# Bilayer curvature and the first correction to Stoney's formula: limits and scaling

## 1. The model

A film of thickness $h_f$ is bonded to a substrate of thickness $h_s$. The premises are these.

- Each layer is uniform and linearly elastic. An elastic strain $\varepsilon$ that is equal in all in-plane directions produces the in-plane stress $M\varepsilon$. The biaxial modulus $M$ is $M_f$ in the film and $M_s$ in the substrate.
- The plate is much wider than it is thick and carries no external load. The stress normal to it is zero, and its normals stay straight and normal. The free edge is imposed by setting the net force and moment per unit length to zero.
- The misfit strain $e$ is the elastic strain the film would have if the substrate were held flat and unstrained. It is uniform and equal in all in-plane directions, and positive $e$ means tension.
- Strains are linear in the displacements. Section 8 relaxes this premise.

The coordinate $z$ points from the substrate into the film, with $z=0$ at the interface. The curvature $\kappa$ is positive when the film side is concave. Answer each **Predict** question before reading past it.

## 2. What dimensions decide

> **Predict.** The problem links $\kappa$, $h_f$, $h_s$, $M_f$, $M_s$ and $e$. How many arguments does the unknown function have?

Six quantities with two independent dimensions, length and stress, form four dimensionless groups by Buckingham's theorem. Choose $e$ and

$$K=\kappa h_s,\qquad h=\frac{h_f}{h_s},\qquad m=\frac{M_f}{M_s}.$$

The equations are linear and $e$ is their sole source term, so $K$ is proportional to $e$. A function of two arguments remains:

$$\kappa=\frac{e}{h_s}\,F(h,m).\tag{1}$$

Doubling both thicknesses therefore halves the curvature, and doubling both moduli leaves it unchanged.

Stoney's formula relates the curvature to a film stress $\sigma$ by $\kappa=6\sigma h_f/(M_sh_s^2)$. With $\sigma$ set equal to the misfit stress $M_fe$, it defines the reference curvature

$$\kappa_{\mathrm{St}}=\frac{6\,e\,mh}{h_s}.\tag{2}$$

This has the form (1) with $F=6mh$. To learn when $h$ and $m$ enter through their product, we need the full function.

## 3. The curvature at any thickness ratio

Put $\zeta=z/h_s$, so that the substrate fills $-1<\zeta<0$ and the film fills $0<\zeta<h$. Straight normals make the strain linear in $\zeta$. With $\varepsilon_0$ the substrate strain at the interface, the stresses are

$$\sigma_s=M_s(\varepsilon_0-K\zeta),\qquad \sigma_f=M_f(\varepsilon_0-K\zeta+e).$$

Integrating $1$, $\zeta$ and $\zeta^2$ through the plate with the weight $M/M_s$ gives

$$A=1+mh,\qquad B=\frac{mh^2-1}{2},\qquad D=\frac{1+mh^3}{3}.$$

The weighted centroid $\zeta=B/A$ is called the neutral plane. Zero net force and zero net moment require

$$A\varepsilon_0-BK=-mhe,\qquad B\varepsilon_0-DK=-\tfrac12mh^2e.$$

> **Predict.** Eliminate $\varepsilon_0$. What is the highest power of $h$ in the determinant, and what should the determinant reduce to when $m=1$?

Elimination gives $(AD-B^2)K=mhe\,(Ah/2-B)=\tfrac12mh(1+h)e$. Define

$$\Delta=12(AD-B^2)=1+4mh+6mh^2+4mh^3+m^2h^4.$$

The solution is then

$$\boxed{\kappa=\frac{6\,e\,mh}{h_s}\,\frac{1+h}{\Delta}},\qquad \varepsilon_0=-\frac{mhe\,(4+3h+mh^3)}{\Delta}.\tag{3}$$

No expansion in $h$ or $m$ was made, so (3) holds for all positive $h$ and $m$ under the premises of Section 1. For $m=1$ the plate is elastically homogeneous and $\Delta=(1+h)^4$, the fourth power of the total thickness in units of $h_s$.

## 4. The thin film: the first correction

> **Predict.** A thicker film has a longer lever arm, but it also relaxes more as the substrate yields to it. Does the curvature lie above or below $\kappa_{\mathrm{St}}$?

At fixed $m$ the geometric series gives $1/\Delta=1-4mh+(16m^2-6m)h^2+O(h^3)$. Multiplying by $1+h$,

$$R\equiv\frac{\kappa}{\kappa_{\mathrm{St}}}=\frac{1+h}{\Delta}=1+(1-4m)h+2m(8m-5)h^2+O(h^3).\tag{4}$$

Stoney's formula is the limit $h\to0$. Its first correction has three parts.

- **Lever arm, $+h$.** The mid-planes of film and substrate are $(h_s+h_f)/2$ apart, which is $1+h$ times the Stoney distance $h_s/2$.
- **Contraction, $-mh$.** To leading order the film carries the force $M_feh_f$ per unit length. The opposite force strains the mid-plane of the substrate by $-mhe$, and the film follows.
- **Bending, $-3mh$.** Bending adds the strain $-K/2=-3mhe$ at the top face of the substrate, and the film follows this too.

The last two parts add up to $\varepsilon_0\simeq-4mhe$, in agreement with (3). Relaxation outweighs the lever arm when $m>1/4$. The sign can also be settled without a series, because

$$\Delta-(1+h)=h\,(4m-1+6mh+4mh^2+m^2h^3).$$

For $m\ge1/4$ the bracket is positive, so $R<1$ at every thickness. For $m<1/4$ the bracket starts negative and increases with $h$. Then $R$ first exceeds 1 and crosses back through 1 once.

For a small tolerance $\eta$ on $|R-1|$, the linear term of (4) places the limit of Stoney's formula at

$$h_\eta\simeq\frac{\eta}{|1-4m|}\qquad(m\ne\tfrac14).\tag{5}$$

At $m=1/4$ the linear term vanishes and $R=1-\tfrac32h^2+O(h^3)$, so the limit becomes $h_\eta\simeq\sqrt{2\eta/3}$.

> **Predict.** Let the film become thinner and stiffer together, with $s=mh$ fixed. Is Stoney's formula recovered?

It is not. Now $\Delta=1+4s+6sh+O(h^2)$, and

$$R=\frac{1}{1+4s}\left[1+\frac{1-2s}{1+4s}\,h+O(h^2)\right].\tag{6}$$

The Stoney limit thus takes two small parameters: the thickness ratio $h$ and the ratio $s=M_fh_f/(M_sh_s)$ of stretching stiffnesses. As $h\to0$, $F=6s/(1+4s)$. It grows as $6s$ for $s\ll1/4$ and saturates at $3/2$ for $s\gg1/4$, with the crossover at $s=1/4$.

## 5. Which stress does the curvature give?

Inserting the curvature (3) into Stoney's formula returns an apparent stress

$$\sigma_{\mathrm{St}}=\frac{M_sh_s^2\kappa}{6h_f}=R\,M_fe.$$

> **Predict.** Suppose $R<1$. Does $\sigma_{\mathrm{St}}$ then underestimate the stress that the bent film carries?

The film stress is linear in $\zeta$, so its mean is its value at $\zeta=h/2$. From (3),

$$\bar\sigma_f=M_f\left(e+\varepsilon_0-\tfrac12Kh\right)=M_fe\,\frac{1+mh^3}{\Delta}.$$

The denominator $\Delta$ cancels in the ratio of the two stresses:

$$\frac{\sigma_{\mathrm{St}}}{\bar\sigma_f}=\frac{1+h}{1+mh^3}=1+h+O(h^3).\tag{7}$$

Hence $\sigma_{\mathrm{St}}$ overestimates the magnitude of the mean stress whenever $mh^2<1$. The relaxation term $-4mh$ is absent because $\bar\sigma_f$ is already the relaxed stress. The first correction is therefore $(1-4m)h$ when the reference is the misfit stress, and $+h$ when it is the mean stress. The film modulus enters the conversion from curvature to mean stress at order $h^3$.

## 6. The thick film

> **Predict.** Keep $h_s$ fixed and let the film grow without limit. Does the curvature saturate? Try to answer by turning the plate over.

Turning the plate over exchanges the roles of the layers. It sends $h\to1/h$ and $m\to1/m$, and it reverses the signs of both $e$ and $\kappa$. Equation (1) then reads $\kappa h_f=eF(1/h,1/m)$, so

$$F(1/h,1/m)=h\,F(h,m).$$

This symmetry turns the thin-film series (4) into the thick-film series:

$$F=\frac{6}{mh^2}\left[1+\left(1-\frac4m\right)\frac1h+O(h^{-2})\right].\tag{8}$$

The curvature falls as $h^{-2}$, because the former substrate now acts as a thin coating on a thick plate. The asymptotes $6mh$ and $6/(mh^2)$ intersect at $h=m^{-2/3}$.

Since $F$ vanishes at both ends, it has a maximum between them. Setting $\partial F/\partial h=0$ gives

$$1+2h-2mh^2-8mh^3-m(3m+4)h^4-2m^2h^5=0.\tag{9}$$

The coefficients change sign once, so by Descartes' rule there is one positive root. For $m=1$ it is $h=1/2$, where $F=8/9$. At fixed $e$, $m$ and $h_s$, every curvature between zero and the maximum is produced by two different film thicknesses.

## 7. Soft and stiff films

> **Predict.** Fix both thicknesses and raise $m$ from zero. Does a stiffer film keep bending the plate more?

Write $\Delta=1+pm+h^4m^2$, with $p=4h+6h^2+4h^3$. Expanding at the two ends gives

$$F=6mh(1+h)\left[1-pm+O(m^2)\right]\qquad(m\to0),$$

$$F=\frac{6(1+h)}{mh^3}\left[1-\frac{p}{h^4m}+O(m^{-2})\right]\qquad(m\to\infty).$$

The curvature vanishes in both limits. A soft film exerts little force, and a stiff film resists being bent. Neighbouring terms of $\Delta$ are equal at the crossovers

$$m_1=\frac1p,\qquad m_2=\frac{p}{h^4}.\tag{10}$$

Their ratio is $(4/h+6+4h)^2\ge14^2$. Between them the term $pm$ is the largest, and keeping it alone gives a plateau, $F\simeq6h(1+h)/p$, that is independent of $m$.

To find the maximum, rearrange the denominator as $\Delta=(1-mh^2)^2+4mh(1+h)^2$. Then

$$\frac{\kappa\,(h_s+h_f)}{e}=\frac32\left[1+\frac{(1-mh^2)^2}{4mh(1+h)^2}\right]^{-1}\le\frac32.\tag{11}$$

Equality holds at $mh^2=1$. There $B=0$, so the neutral plane lies in the interface, and $m=\sqrt{m_1m_2}$. Within the model, no choice of layers bends a plate of given total thickness and misfit beyond this bound.

> **Predict.** For $m\ll1$ and for $m\gg1$, how many power laws does $F$ pass through as $h$ increases?

Keep the largest term of $1+h$ and the largest term of $\Delta$. Each case gives four power laws, and neighbouring laws intersect at the boundaries listed.

| Case | Range of $h$ | Largest term of $\Delta$ | Leading $F$ |
|---|---|---|---|
| $m\ll1$ | $h\ll1$ | $1$ | $6mh$ |
| $m\ll1$ | $1\ll h\ll(4m)^{-1/3}$ | $1$ | $6mh^2$ |
| $m\ll1$ | $(4m)^{-1/3}\ll h\ll4/m$ | $4mh^3$ | $3/(2h)$ |
| $m\ll1$ | $h\gg4/m$ | $m^2h^4$ | $6/(mh^2)$ |
| $m\gg1$ | $h\ll1/(4m)$ | $1$ | $6mh$ |
| $m\gg1$ | $1/(4m)\ll h\ll(4/m)^{1/3}$ | $4mh$ | $3/2$ |
| $m\gg1$ | $(4/m)^{1/3}\ll h\ll1$ | $m^2h^4$ | $6/(mh^3)$ |
| $m\gg1$ | $h\gg1$ | $m^2h^4$ | $6/(mh^2)$ |

A soft film leaves the Stoney regime through the lever arm, near $h=1$. A stiff film leaves it through relaxation, near $h=1/(4m)$.

## 8. Large misfit or a wide plate

> **Predict.** A flat disc cannot become a spherical cap without stretching. Which combination of $e$ and the radius $a$ measures this effect?

Keep the squared slopes in the strains, as in von Kármán plate theory, with slopes and strains still small. Add two premises: both layers are isotropic in the plane with a common Poisson ratio $\nu$, and the shape is restricted to uniform principal curvatures $\kappa_1$ and $\kappa_2$. Write $\kappa_0$ for the linear result (3), and take $e>0$.

The energy density is $M(\bar\varepsilon^2+\rho\varepsilon_d^2)$, where $\rho=(1-\nu)/(1+\nu)$ and $\bar\varepsilon$, $\varepsilon_d$ are the half-sum and half-difference of the principal elastic strains. Define $\bar\kappa$ and $\kappa_d$ from the curvatures in the same way. Bending and stretching separate about the neutral plane. Up to a constant, the bending energy per unit area is

$$S\left[(\bar\kappa-\kappa_0)^2+\rho\kappa_d^2\right],\qquad S=M_sh_s^3\left(D-\frac{B^2}{A}\right)=\frac{M_sh_s^3\Delta}{12A}.$$

The stretching stiffness is $Y=(1-\nu)M_sh_sA$. The radial and hoop forces per unit length obey equilibrium, $d(rN_r)/dr=N_\theta$, and compatibility, $\nabla^2(N_r+N_\theta)=-Y\kappa_1\kappa_2$. The regular solution with $N_r(a)=0$ is

$$N_r=\frac{Y\kappa_1\kappa_2}{16}(a^2-r^2),\qquad N_\theta=\frac{Y\kappa_1\kappa_2}{16}(a^2-3r^2).$$

Averaging $(N_r^2+N_\theta^2-2\nu N_rN_\theta)/(2Y)$ over the disc gives the stretching energy $Y(\kappa_1\kappa_2)^2a^4/384$. Introduce the curvature scale

$$\kappa_*=\frac{4h_s}{a^2A}\sqrt{\frac{\Delta}{1-\nu}},\tag{12}$$

and put $x=\bar\kappa/\kappa_*$, $q=\kappa_d/\kappa_*$ and $y=\kappa_0/\kappa_*$. The total energy in units of $S\kappa_*^2$ becomes

$$u=(x-y)^2+\rho q^2+\tfrac12(x^2-q^2)^2.$$

At fixed $h$, $m$ and $\nu$, the control parameter $y$ is proportional to $e\,(a/h_s)^2$. A small misfit can therefore give a large $y$ in a wide plate. The energy is stationary when

$$x+x(x^2-q^2)=y,\qquad q\,(\rho-x^2+q^2)=0.$$

**Small $y$.** The spherical solution has $q=0$ and $x+x^3=y$, so

$$\kappa=\kappa_0\left[1-y^2+O(y^4)\right].\tag{13}$$

On this branch $\partial^2u/\partial q^2=2(\rho-x^2)$. The sphere ceases to be a minimum at $x=\sqrt\rho$, that is, at

$$y_c=(1+\rho)\sqrt\rho.\tag{14}$$

**Large $y$.** Beyond $y_c$ the solution has $x^2-q^2=\rho$ and $x=y/(1+\rho)=(1+\nu)y/2$. The principal curvatures are $\kappa_*\left(x\pm\sqrt{x^2-\rho}\right)$, which expand to

$$\kappa_1\simeq(1+\nu)\kappa_0-\frac{\rho\kappa_*^2}{(1+\nu)\kappa_0},\qquad \kappa_2\simeq\frac{\rho\kappa_*^2}{(1+\nu)\kappa_0}.$$

The model disc tends to a cylinder. Equation (3) is its $y\ll1$ limit.

## 9. Electroplated copper on a silicon die

Take 10 µm of Cu on 100 µm of Si, so that $h$ = 0.100. Assume a (001) die and an elastic film with the constants of bulk Cu. Two assumed film textures are compared, (111) and (001). For a cubic crystal with zero normal stress,

$$M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.$$

The compiled values for Cu (Blaschke) are $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa. Those for Si (Oses 2018) are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa, which give $M_s$ = 180 GPa.

Let the misfit arise from an assumed cooling by $T_0-T$ = 50 K from a stress-free state. The compiled expansion coefficients (Kaye and Laby) are 16.5 ppm/K for Cu and 2.6 ppm/K for Si, taken as constant over this interval. Then $e=(\alpha_f-\alpha_s)(T_0-T)$ = 0.0695 %. The numbers below belong to this model.

> **Predict.** The film has a tenth of the thickness of the die. Is Stoney's curvature within a tenth of the value from (3)?

| Quantity | Cu (111) | Cu (001) |
|---|---|---|
| $M_f$ (GPa) | 261 | 115 |
| $m$ | 1.45 | 0.638 |
| $4s=4mh$ | 0.580 | 0.255 |
| $R$, closed form | 0.657 | 0.849 |
| $R$, series (4) to first order | 0.520 | 0.845 |
| $R$, series (4) to second order | 0.711 | 0.846 |
| $R$ from (6) | 0.661 | 0.852 |
| $\kappa_{\mathrm{St}}$ (1/m) | 6.05 | 2.66 |
| $\kappa$ (1/m) | 3.98 | 2.26 |
| $M_fe$ (MPa) | 182 | 79.9 |
| $\sigma_{\mathrm{St}}$ (MPa) | 119 | 67.8 |
| $\bar\sigma_f$ (MPa) | 109 | 61.7 |

**Size of the correction.** For neither texture is Stoney's curvature within a tenth. The curvature lies below it by 34 % for (111) and by 15 % for (001). For (111) the first-order series falls below the closed form and the second-order series rises above it. For (001) the first order comes closer, and $m$ lies near $5/8$, where the second-order coefficient vanishes. Equation (6), which keeps all orders in $s$, is within 1 % for both textures.

**The two stresses.** In both columns $\sigma_{\mathrm{St}}$ lies between the mean stress and the misfit stress. By (7) it exceeds the mean stress by 9.84 % for (111) and by 9.93 % for (001).

**Crossovers in thickness.** For a tolerance $\eta$ = 0.05, solving $R=1-\eta$ gives film thicknesses of 1.09 µm for (111) and 3.24 µm for (001). The estimate (5) gives 1.04 µm and 3.22 µm. By (9), the curvature would peak at 42.3 µm and 61.0 µm. The film is therefore beyond the Stoney range for this tolerance but on the rising side of the maximum.

Both textures fall below the tolerance line $R=1-\eta$ well before the thickness ratio of the plated film, $h$ = 0.100, and the stiffer (111) film does so first. The plot shows $R$ against $h$ from the closed form and from the series (4) to first order, at fixed $m$ = 1.45 for (111) and $m$ = 0.638 for (001). The first-order line stays close to the closed form for (001), whose second-order coefficient nearly vanishes, but increasingly overstates the correction for (111).

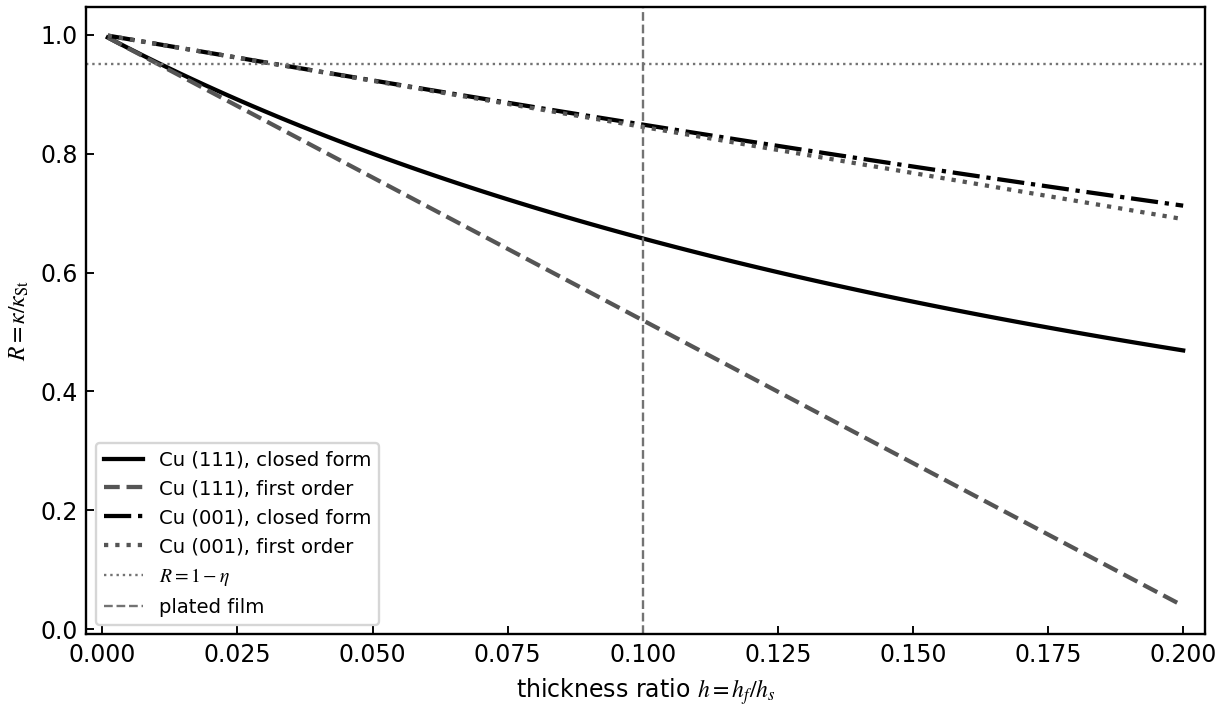

**Crossovers in modulus.** At this thickness ratio, (10) gives $m_1$ = 2.16 and $m_2$ = 4640, with the maximum at $m$ = 100. Both textures lie below $m_1$. The (111) film reaches 42 % of the bound (11).

> **Predict.** At fixed thicknesses and misfit, by what factor does $y$ change when the radius of the die doubles?

**Crossover in width.** By (12), $y$ grows as $a^2$, so it quadruples. Model the die with the (111) film as a disc of assumed radius 5 mm and assumed common Poisson ratio 0.3. Then $\kappa_*$ = 21.6 per metre and $y$ = 0.184, below $y_c$ = 1.13. Solving $x+x^3=y$ lowers the curvature by 3.1 %, against 3.4 % from the leading term of (13). At this radius the stretching correction is smaller than the thickness correction $1-R$. By (14), the model disc leaves the spherical shape at the radius $a\sqrt{y_c/y}$ = 12.4 mm.